\section*{How the Lorenz ratio of a cold metal line responds to changed conditions}

\paragraph{The question.}
A model metal line consists of a pure free-electron metal with an assumed valence $z$ of 1 conduction electron per atom and an assumed Debye temperature $\theta$ of 150 K. It is held at a temperature $T$ of 40 K. Its Lorenz ratio is $L=\kappa\rho/T$, where $\kappa$ is the electronic thermal conductivity and $\rho$ the electrical resistivity. The Sommerfeld value $L_0=(\pi^2/3)(k_B/e)^2$ is 2.44 × 10⁻⁸ V$^2$/K$^2$. In which direction, and by how much, does $L$ move when
\begin{itemize}
\item[(a)] the temperature is halved;
\item[(b)] the line is warmed to 300 K;
\item[(c)] the Debye temperature is raised to an assumed 165 K;
\item[(d)] the valence is doubled at fixed $\theta$;
\item[(e)] the electron--phonon coupling is doubled;
\item[(f)] elastic scatterers are added;
\item[(g)] the line with these scatterers is cooled?
\end{itemize}
All numbers below belong to this model.

\subsection*{Comments on the result}

\paragraph{What ``Bloch model'' stands for.}
The electrons fill a sphere of radius $k_F$. Both $k_BT$ and $k_B\theta$ are taken small compared with the Fermi energy, so electron wave numbers and speeds are set to their Fermi values. The electrons scatter from longitudinal phonons of frequency $\omega=cq$, with $q\le q_D$ and $k_B\theta=\hbar cq_D$. The phonons stay in equilibrium, no reciprocal lattice vector enters a collision, and the squared matrix element is proportional to $D^2q$, where the deformation potential $D$ measures the coupling. The response is linear, and the surfaces of the line do not scatter. With $n_a$ atoms per unit volume, $k_F^3=3\pi^2zn_a$ and $q_D^3=6\pi^2n_a$, so $k_F/q_D=(z/2)^{1/3}$. We take $z\ge1$. Then $q_D<2k_F$, and every phonon can connect two points of the Fermi sphere.

\paragraph{A further premise: the shape of the distribution.}
Write the distribution as $f=f_0-\Phi\,\partial f_0/\partial\varepsilon$, with $f_0$ the Fermi function, and let $\eta=(\varepsilon-\mu)/k_BT$ be the reduced energy measured from the chemical potential. With a fixed vector $\mathbf u$ along the line, we adopt
\begin{equation}
\Phi_1=\mathbf k\cdot\mathbf u\quad\text{for charge flow},\qquad
\Phi_2=\eta\,\mathbf k\cdot\mathbf u\quad\text{for heat flow}.
\end{equation}
Detailed balance makes the linearised collision operator symmetric and positive, so by Kohler's variational principle these shapes give upper bounds on $\rho$ and on the thermal resistivity $W=1/\kappa$. From here on $\rho$, $W$ and $L$ denote the values obtained with these shapes.

\paragraph{Why one quotient suffices.}
The entropy production per unit volume is
\begin{equation}\label{eq:S}
\dot S=\frac{1}{k_BT^2}\sum P\,(\Phi_{\mathbf k'}-\Phi_{\mathbf k})^2 .
\end{equation}
The sum runs over absorption steps $\mathbf k\to\mathbf k'=\mathbf k+\mathbf q$, each paired with its reverse emission, and $P$ is the equilibrium rate per unit volume. If $\Phi_1$ carries a particle flux $I$, its charge current density has magnitude $j=eI$. The mean of $\eta^2$ with the weight $-\partial f_0/\partial\eta$ is $\pi^2/3$, so $\Phi_2$ carries the heat flux $Q=(\pi^2/3)k_BTI$. By parity in $\eta$, $\Phi_1$ carries no heat and $\Phi_2$ no charge. From $\dot S_1=\rho j^2/T$ and $\dot S_2=WQ^2/T^2$ follows
\begin{equation}\label{eq:quot}
\frac{L_0}{L}=\frac{L_0TW}{\rho}=\frac{3}{\pi^2}\,\frac{\dot S_2}{\dot S_1}.
\end{equation}

\paragraph{The thermal weight of one step.}
Put $x=\hbar\omega/k_BT$, and write the initial and final energies as $\eta=s-x/2$ and $\eta'=s+x/2$. The occupation factors in $P$ combine to
\begin{equation}
w(s,x)=\frac{f_0(\eta)\,[1-f_0(\eta')]}{e^x-1}
=\frac{1}{4\sinh(x/2)\,[\cosh s+\cosh(x/2)]}.
\end{equation}
This weight is even in $s$, and its integral and second moment are
\begin{equation}\label{eq:mom}
\int_{-\infty}^{\infty}w\,ds=\frac{x}{4\sinh^2(x/2)}=\frac{xe^x}{(e^x-1)^2},
\qquad
\langle s^2\rangle=\frac{\pi^2}{3}+\frac{x^2}{12}.
\end{equation}

\paragraph{Where the three terms come from.}
Averaging over the orientation of the pair $\mathbf k,\mathbf k'$ gives both sums the same factor $u^2/3$. What remains of the squared difference in \eqref{eq:S} is $q^2$ for charge flow. For heat flow, $\mathbf k\cdot\mathbf k'=k_F^2-q^2/2$ gives
\begin{equation}
|\eta'\mathbf k'-\eta\mathbf k|^2=k_F^2x^2+\Big(s^2-\frac{x^2}{4}\Big)q^2 ,
\end{equation}
and by \eqref{eq:mom} its mean over $s$ is
\begin{equation}\label{eq:three}
\frac{\pi^2}{3}\,q^2\left[1+\frac{3}{\pi^2}\frac{k_F^2x^2}{q^2}-\frac{x^2}{2\pi^2}\right].
\end{equation}
The first term is the deflection, which degrades both currents alike. The second comes from $k_F^2x^2$, which contains no deflection: a change of energy by itself degrades the heat current. The third is negative because the mean product of the two energies, $\langle\eta\eta'\rangle=\pi^2/3-x^2/6$, decreases as the step grows.

\paragraph{The sum over phonons.}
On the Fermi sphere the solid angle element is proportional to $q\,dq$, and the matrix element adds a factor $q$. Define
\begin{equation}
y=\frac{\theta}{T},\qquad J_n(y)=\int_0^y\frac{x^ne^x}{(e^x-1)^2}\,dx ,
\end{equation}
so that $q=q_Dx/y$. The energy integral contributes $k_BT\,ds$, which cancels the remaining $1/T$ in $\rho=T\dot S_1/j^2$. The phonon resistivity is therefore
\begin{equation}\label{eq:rho}
\rho_{\rm ph}=A\,y^{-5}J_5(y),
\end{equation}
with $A$ proportional to $D^2$ and independent of $T$. In \eqref{eq:three} the quotient $x/q=y/q_D$ is the same for every phonon, so the second term comes out of the integral as a constant. For the pure line, \eqref{eq:quot} becomes
\begin{equation}\label{eq:R}
\frac{L_0}{L}=R(y)=1+\frac{3}{\pi^2}\Big(\frac{k_F}{q_D}\Big)^2\Big(\frac{\theta}{T}\Big)^2-\frac{J_7}{2\pi^2J_5}.
\end{equation}
We abbreviate this as $R=1+B-C$, with $B=by^2$, $b=(3/\pi^2)(z/2)^{2/3}$ and $C=J_7/(2\pi^2J_5)$.

\paragraph{The negative term cannot reverse the trend.}
The quotient $m=J_7/J_5$ is the mean of $x^2$ on $0<x<y$ with the weight $g(x)=x^5/[4\sinh^2(x/2)]$, so $0<m<y^2$. Differentiation gives
\begin{equation}\label{eq:slope}
\frac{dR}{dy}=2by-\frac{g(y)\,(y^2-m)}{2\pi^2J_5}.
\end{equation}
Since $g(x)/x^3$ decreases with $x$, we have $J_5>yg(y)/4$. Hence $dR/dy>2y(b-1/\pi^2)$, which is positive for $z\ge1$. Because $R\to1$ as $y\to0$, the pure line has $L<L_0$ at every finite temperature, and any increase of $y$ lowers $L$.

\paragraph{The cold limit.}
As $y\to\infty$, $J_n\to n!\,\zeta(n)$, and $C$ tends to the constant $21\zeta(7)/[\pi^2\zeta(5)]$, equal to 2.07. The term $B$ grows without bound, so
\begin{equation}\label{eq:cold}
\frac{L}{L_0}\simeq\frac{\pi^2}{3}\Big(\frac{2}{z}\Big)^{2/3}\Big(\frac{T}{\theta}\Big)^2 \qquad (T\to0).
\end{equation}
In this limit $\rho\propto T^5$ and $W=\rho/(LT)\propto T^2$.

\paragraph{The reference state.}
At 40 K the model has $y$ equal to 3.75, $J_5$ equal to 24.8 and $J_7$ equal to 211. Then $B$ is 2.69, $C$ is 0.431 and $R$ is 3.26, so $L/L_0$ is 0.307. The Wiedemann--Franz value $L_0T/\rho$ exceeds $\kappa$ by the factor $R$.

\subsection*{Comments on the changes}

\paragraph{(a) Half the temperature.}
\emph{Reasoning.} Here $y$ doubles, so $L$ falls. The term $B$ is multiplied by four while the deflection term stays at 1. Leaving out $C$ at both temperatures, we estimate that $L$ is multiplied by $(1+B)/(1+4B)$, or 0.314. This is a weaker fall than the factor $1/4$ of the limiting law \eqref{eq:cold}.

\emph{Calculation.} At 20 K, $B$ is 10.8 and $C$ is 1.29, so $R$ is 10.5 and $L$ is multiplied by 0.311. By \eqref{eq:rho} the resistivity is divided by 8.30. The conductivity $\kappa=LT/\rho$ therefore rises by the factor 1.29, although both $L$ and $T$ fall.

\paragraph{(b) Warming to 300 K.}
\emph{Reasoning.} Now $y$ drops to 0.50, so $L$ rises but stays below $L_0$. For small $x$ the weight is $g\simeq x^3$, which gives $m\simeq2y^2/3$. To order $y^2$,
\begin{equation}
R\simeq1+\Big(b-\frac{1}{3\pi^2}\Big)y^2 ,
\end{equation}
and this predicts 0.9621 for $L/L_0$.

\emph{Calculation.} The full integrals give 0.9621, which is 3.14 times the reference value.

\paragraph{(c) A stiffer lattice.}
\emph{Reasoning.} In \eqref{eq:R}, $\theta$ and $T$ enter through their quotient, so raising $\theta$ acts on $L$ as cooling does, and $L$ falls. The size follows from the local exponent
\begin{equation}
p=\frac{\partial\ln L}{\partial\ln T}=-\frac{\partial\ln L}{\partial\ln\theta}=\frac{y}{R}\frac{dR}{dy}.
\end{equation}
By \eqref{eq:slope}, $p$ is 1.41 in the reference state, below its cold limit of 2. For the new Debye temperature $\theta'$ of 165 K, the estimated factor $(\theta/\theta')^p$ is 0.874.

\emph{Calculation.} With $y$ equal to 4.125, $R$ is 3.75, and $L$ is multiplied by 0.870.

\paragraph{(d) Twice the valence.}
\emph{Reasoning.} At fixed $q_D$ and $\theta$ the Fermi sphere grows. A given phonon then transfers the same energy but turns the electron through a smaller angle, so the energy term gains on the deflection term and $L$ falls. In \eqref{eq:R}, $B$ is multiplied by $2^{2/3}$ and $C$ is unchanged. Since $1-C$ is positive in the reference state, $R$ grows by a smaller factor than $B$. The factor on $L$ thus lies between $2^{-2/3}$, or 0.630, and 1.

\emph{Calculation.} The term $B$ becomes 4.27 and $R$ becomes 4.84, so $L$ is multiplied by 0.673.

\paragraph{(e) Twice the coupling.}
\emph{Reasoning.} Doubling $D$ at fixed $\theta$ multiplies every rate $P$ by four and leaves the energy and angle of each step unchanged. The factor cancels in \eqref{eq:quot}, so $L$ does not move.

\emph{Calculation.} The constant $A$ in \eqref{eq:rho} is multiplied by four, and so are $\rho$ and $W=R\rho/(L_0T)$. The conductivity $\kappa$ drops to a quarter, and $L/L_0$ remains 0.307.

\paragraph{(f) Elastic scatterers.}
\emph{Reasoning.} Add static scatterers whose rate depends on the scattering angle but not on energy or temperature, and let $\rho_0$ be their resistivity. Their steps have $x=0$, so the bracket in \eqref{eq:three} equals 1, and they add the same amount $\rho_0$ to $\rho$ and to $L_0TW$. At fixed $\Phi_1$ and $\Phi_2$ the entropy productions add, which gives $\rho=\rho_0+\rho_{\rm ph}$ and $L_0TW=\rho_0+R\rho_{\rm ph}$. With $r=\rho_0/\rho_{\rm ph}$,
\begin{equation}\label{eq:imp}
\frac{L_0}{L}=\frac{r+R}{1+r}=1+\frac{R-1}{1+r}.
\end{equation}
The scatterers therefore raise $L$ towards $L_0$. For an assumed $r$ of 1 at 40 K, $\rho$ doubles while $W$ grows by the smaller factor $1+1/R$. The factor on $L$ lies between 1 and 2.

\emph{Calculation.} The conductivity $\kappa$ is multiplied by 0.765 and $L$ by 1.53, so $L/L_0$ is 0.469. The answer to (e) changes in this line: doubling $D$ divides $r$ by four and lowers $L/L_0$ to 0.356.

\paragraph{(g) Cooling the line with scatterers.}
\emph{Reasoning.} Keep the $\rho_0$ of (f). In the cold limit $R-1$ grows as $T^{-2}$, but $r$ grows as $T^{-5}$. By \eqref{eq:imp}, $L_0/L-1$ then vanishes as $T^3$, so deep cooling raises $L$, opposite to (a). For a bound, use $R-1<B$ and replace $J_5$ at the low temperature by its larger limit $5!\,\zeta(5)$. At 10 K this makes $r$ larger than 204 and $L/L_0$ larger than 0.826, which already exceeds the value found in (f).

\emph{Calculation.} At 10 K, $R$ is 42.0 and $L/L_0$ is 0.833, against 0.0238 for the pure line. At 30 K, $r$ is 2.08 and $R$ is 5.08, so $L/L_0$ is 0.430, below its value at 40 K. The ratio thus passes through a minimum between 10 K and 40 K, and the sign of the response depends on how far the line is cooled.

The temperature $T$ runs along the logarithmic axis of the figure, which shows $L/L_0$ at a fixed $\theta$ of 150 K and a valence of 1 for the pure line and for the line with the $\rho_0$ of (f). On cooling, the pure line falls steadily towards zero, whereas the line with scatterers passes through its minimum and returns towards $L_0$. Doubling $D$ leaves the pure curve unchanged, but at the same $\rho_0$ it deepens the minimum and moves it to a lower temperature.

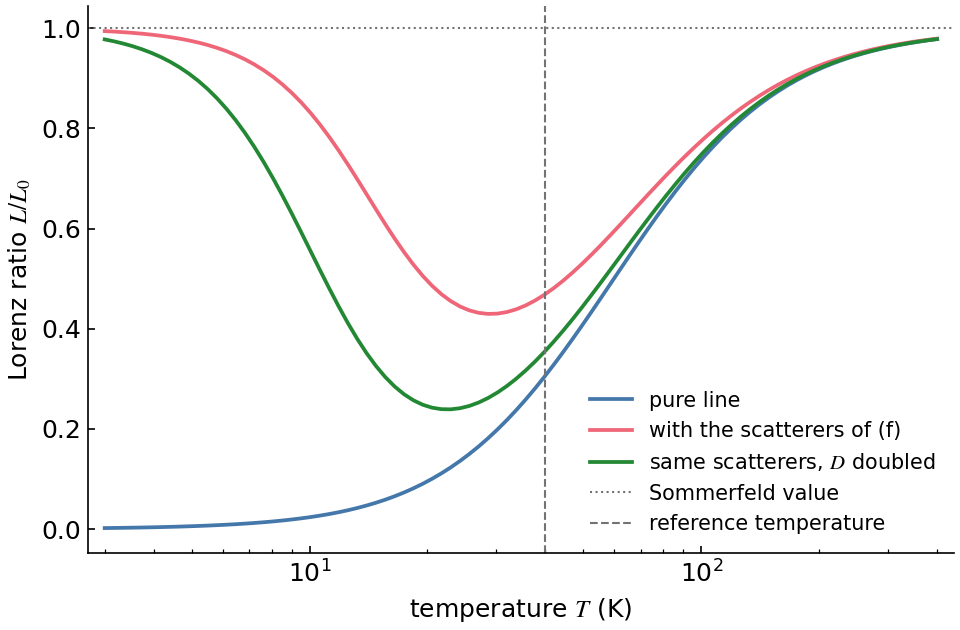

\paragraph{What the changes do to self-heating.}
Apply a voltage $U$ of 0.1 mV across the line and hold both ends at $T$. Assume that heat leaves through the ends alone, by electronic conduction obeying Fourier's law, and keep $\rho$ and $\kappa$ at their values at $T$. With $\xi$ the position as a fraction of the length, the temperature rise obeys $\kappa\,d^2\Delta T/d\xi^2=-U^2/\rho$. Its solution is $\Delta T=U^2\xi(1-\xi)/(2\rho\kappa)$, with the peak
\begin{equation}
\Delta T_{\max}=\frac{U^2}{8LT}.
\end{equation}
At fixed voltage each change therefore acts on the peak through the product $LT$:
\begin{center}
\begin{tabular}{lccc}
State & $T$ (K) & $L/L_0$ & $\Delta T_{\max}$ (mK)\\
\hline
Reference & 40 & 0.307 & 4.17\\
(a) Half the temperature & 20 & 0.0954 & 26.8\\
(b) Warmed & 300 & 0.962 & 0.177\\
(c) Stiffer lattice & 40 & 0.267 & 4.79\\
(d) Twice the valence & 40 & 0.206 & 6.20\\
(e) Twice the coupling & 40 & 0.307 & 4.17\\
(f) Elastic scatterers & 40 & 0.469 & 2.73\\
(g) Scatterers, cooled & 10 & 0.833 & 6.14
\end{tabular}
\end{center}